# A stationary Coulomb density fixes its Hamiltonian and its energy level (Ayers–Levy–Nagy)

**Claim.** Let $n(\mathbf r)$ be the electron density of a bound stationary state, ground or excited, of electrons in the field of point nuclei. Under the premises below, $n$ alone determines the nuclear positions and charges, the number of electrons and the energy of the level. One functional $F^{\rm Coul}[n]$, without a label for the level, therefore serves all these states.

## Conventions and premises

Hartree atomic units are used until the numerical results. The nuclei are fixed, and the Hamiltonian is nonrelativistic:

$$\hat H=\hat T+\hat V_{ee}+\sum_{i=1}^N v(\mathbf r_i),\qquad v(\mathbf r)=-\sum_A\frac{Z_A}{|\mathbf r-\mathbf R_A|},\quad Z_A>0 .$$

The positions $\mathbf R_A$ are distinct, and $E$ leaves out the repulsion between nuclei. For a normalised eigenstate $\psi$,

$$n(\mathbf r)=N\int|\psi(\mathbf r,X)|^2\,dX,$$

where $X$ collects the spin of the first electron and all coordinates of the others. The spherical average about a point $\mathbf P$ is

$$\bar n(r)=\frac1{4\pi}\int n(\mathbf P+r\,\boldsymbol\Omega)\,d\Omega .$$

The premises are:

1. **Smoothness.** Away from the nuclei $n$ is smooth. This is the theorem of Fournais, M. and T. Hoffmann-Ostenhof and Sørensen for bound Coulomb eigenstates.
2. **Expansion at a nucleus.** With $r$ measured from a nucleus and the other electrons away from it, $\psi$ has an expansion in powers $r^p$, $p=0,1,2,\dots$, with coefficients that depend on direction and on $X$. Let $r^L$ be the lowest power whose coefficient does not vanish identically. The expansion may be differentiated, and $|\psi|^2$ may be integrated over $X$ term by term through order $r^{2L+1}$.
3. **Tail.** The level lies below $E_{\rm ion}$, the ground-state energy of $N-1$ electrons in the same $v$ (zero for $N=1$). At large $r$ the density is governed by the amplitude $g$ for leaving the ion in its ground level. This amplitude has the radial form $r^\beta e^{-\kappa r}$, $\kappa>0$, and obeys
$$-\tfrac12\nabla^2g-\frac qr\,g=(E-E_{\rm ion})\,g,\qquad q=\sum_AZ_A-(N-1),$$
up to terms of order $g/r^2$. The resulting form of $\bar n$ may be differentiated once.

## Step 1: the cusp, including densities that vanish at the nucleus

Near a nucleus of charge $Z$ write

$$\psi=r^L h(\boldsymbol\Omega,X)+r^{L+1}k(\boldsymbol\Omega,X)+\dots$$

In the Schrödinger equation, two terms can lower the power of $r$: $-\tfrac12\nabla^2$, by two, and $-Z/r$, by one. All other terms are regular at $r=0$ for fixed $X$, and they contribute from order $r^L$ upwards.

**Order $r^{L-2}$.** Here $\nabla^2(r^Lh)=0$, so the angular part of $h$ is a combination of the spherical harmonics $Y_{Lm}$.

**Order $r^{L-1}$.** Here

$$-\tfrac12\nabla^2(r^{L+1}k)=Z\,r^{L-1}h .$$

Split $k$ into components $k_l$ of angular momentum $l$. Since

$$\nabla^2\!\left(r^{L+1}Y_{lm}\right)=\left[(L+1)(L+2)-l(l+1)\right]r^{L-1}Y_{lm},$$

there are three cases:

- For $l=L$ the bracket is $2(L+1)$, so $k_L=-\dfrac{Z}{L+1}\,h$.
- For $l=L+1$ the bracket is zero, and $k_{L+1}$ is left undetermined.
- For every other $l$ the bracket is nonzero and the right-hand side has no such component, so $k_l=0$.

Now square and average over directions. The cross term is $2\,{\rm Re}\int h^*k\,d\Omega$. The unknown $k_{L+1}$ drops out because it is orthogonal to $h$. Hence

$$\boxed{\;\bar n(r)=A\,r^{2L}\left[1-\frac{2Z}{L+1}\,r+O(r^2)\right],\quad A=\frac N{4\pi}\int\!\!\int|h|^2\,d\Omega\,dX>0\;}$$

Both unknowns follow from the density:

$$L=\frac12\lim_{r\to0}\frac{r\,\bar n'(r)}{\bar n(r)},\qquad Z=-\frac{L+1}2\lim_{r\to0}\frac{d}{dr}\ln\frac{\bar n(r)}{r^{2L}} .$$

For $L=0$ this is Kato's rule $Z=-\tfrac12\,d\ln\bar n/dr$ at $r=0$.

## Step 2: finding the nuclei

About a point that is not a nucleus, $n$ has a Taylor expansion by premise 1. A term of odd degree changes sign under $\boldsymbol\Omega\to-\boldsymbol\Omega$, so its average vanishes and $\bar n$ contains even powers of $r$ only.

About a nucleus, Step 1 gives the odd power $r^{2L+1}$ with coefficient $-2ZA/(L+1)\neq0$. The nuclei are therefore exactly the points whose spherical average contains an odd power of $r$. This criterion also works where $n$ is zero at the nucleus. The formulas of Step 1 then give each charge.

## Step 3: the electron number and the Hamiltonian

Integration gives $N=\int n\,d^3r$. Positions and charges give $v$. Together, $v$ and $N$ give $\hat H$, and also the Hamiltonian of the ion with $N-1$ electrons, hence $E_{\rm ion}$.

## Step 4: the level

For large $r$,

$$\nabla^2g=\left[\kappa^2-\frac{2\kappa(\beta+1)}r+O(r^{-2})\right]g .$$

Inserting this into the equation of premise 3 and comparing powers of $r$ gives

$$\frac{\kappa^2}2=E_{\rm ion}-E,\qquad \kappa(\beta+1)=q .$$

The density behaves as $|g|^2$, that is, as $r^{2\beta}e^{-2\kappa r}$. Taking the average about one of the nuclei, its decay rate is

$$D=-\lim_{r\to\infty}\frac{d\ln\bar n}{dr}=2\kappa=2\sqrt{2(E_{\rm ion}-E)},$$

because the power $r^{2\beta}$ contributes $2\beta/r\to0$. Solving for the energy,

$$\boxed{\;E=E_{\rm ion}-\frac{D^2}8\;}$$

Everything on the right is already known from $n$.

## Step 5: one functional for all levels

Define, for every density covered by the premises,

$$F^{\rm Coul}[n]=E[n]-\int v[n](\mathbf r)\,n(\mathbf r)\,d^3r .$$

Any eigenstate $\psi$ with density $n$ has the Hamiltonian and energy found above. Taking the expectation value of $\hat H$ then gives

$$F^{\rm Coul}[n]=\langle\psi|\hat T+\hat V_{ee}|\psi\rangle .$$

If several eigenstates share the density $n$, they all give this same value. The functional is thus well defined, and no level index enters it. This completes the proof.

## Numerical illustration: the 3d state of Li²⁺

Take one electron and a fixed point nucleus. A 3d state with magnetic quantum number $m$ has the density

$$n(\mathbf r)=\frac{2^7}{6!}\,r^4e^{-2r}\,|Y_{2m}(\boldsymbol\Omega)|^2,\qquad \bar n(r)=\frac{2^7}{4\pi\,6!}\,r^4e^{-2r}.$$

Suppose that this density is all we are given.

**Position.** The density is smooth for $r>0$. About the origin, $\bar n$ contains the odd power $r^5$, so the single nucleus sits there.

**Charge.** Kato's rule for $L=0$ cannot be used, since $d\ln\bar n/dr=4/r-2$ diverges at the nucleus. The general formulas give $L=$ 2. The remaining factor $e^{-2r}$ has logarithmic slope $-2$, so $Z=\tfrac{3}{2}\cdot2$, which is 3: lithium.

**Electron number.** Integration gives $N=$ 1, so $E_{\rm ion}=0$.

**Level.** The decay rate is $D=2$ in atomic units, or 3.78 Å⁻¹. The energy is

$E=-D^2/8=$ −0.500 hartree $=$ −13.6 eV.

As a check, $\kappa=1$ and $q=3$ give $\beta=q/\kappa-1=2$, in agreement with the factor $r^{2\beta}=r^4$.

**Functional.** The nuclear attraction is

$\int v\,n\,d^3r=-4\pi Z\int_0^\infty r\,\bar n\,dr=$ −27.2 eV,

so $F^{\rm Coul}[n]=$ 13.6 eV. With one electron $\hat V_{ee}=0$, and this must be the kinetic energy. Using $u(r)=\sqrt{2^7/6!}\;r^3e^{-r}$,

$\langle\hat T\rangle=\tfrac12\int_0^\infty\left[u'^2+6u^2/r^2\right]dr=$ 13.6 eV,

which agrees.

**What each piece of information does.** The 1s density of the hydrogen atom, $e^{-2r}/\pi$, has the same $N$, the same decay rate and the same energy. Its logarithmic slope at the nucleus is also $-2$, but with $L=0$ this means $Z=1$. The power $r^{2L}$ is what separates the two nuclei.

How does the density tell the two nuclei apart when the decay rate and the energy are the same? The spherical averages $\bar n(r)$ of the 3d state of Li²⁺ ($Z=3$) and the 1s state of hydrogen ($Z=1$) are plotted on logarithmic axes. Towards the nucleus the 3d density falls along a straight line, the power $r^4$, while the 1s density levels off at a finite value.

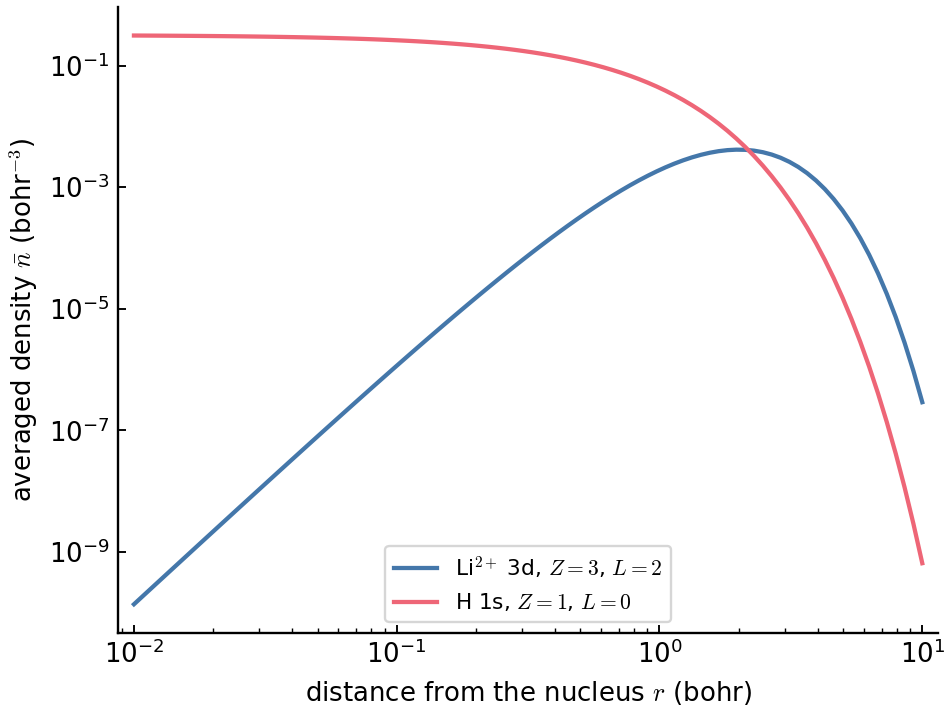

The 3d states with $m=2$ and $m=-2$ have identical densities. The density therefore fixes the level and the value of $F^{\rm Coul}$, but not the wavefunction within a degenerate level.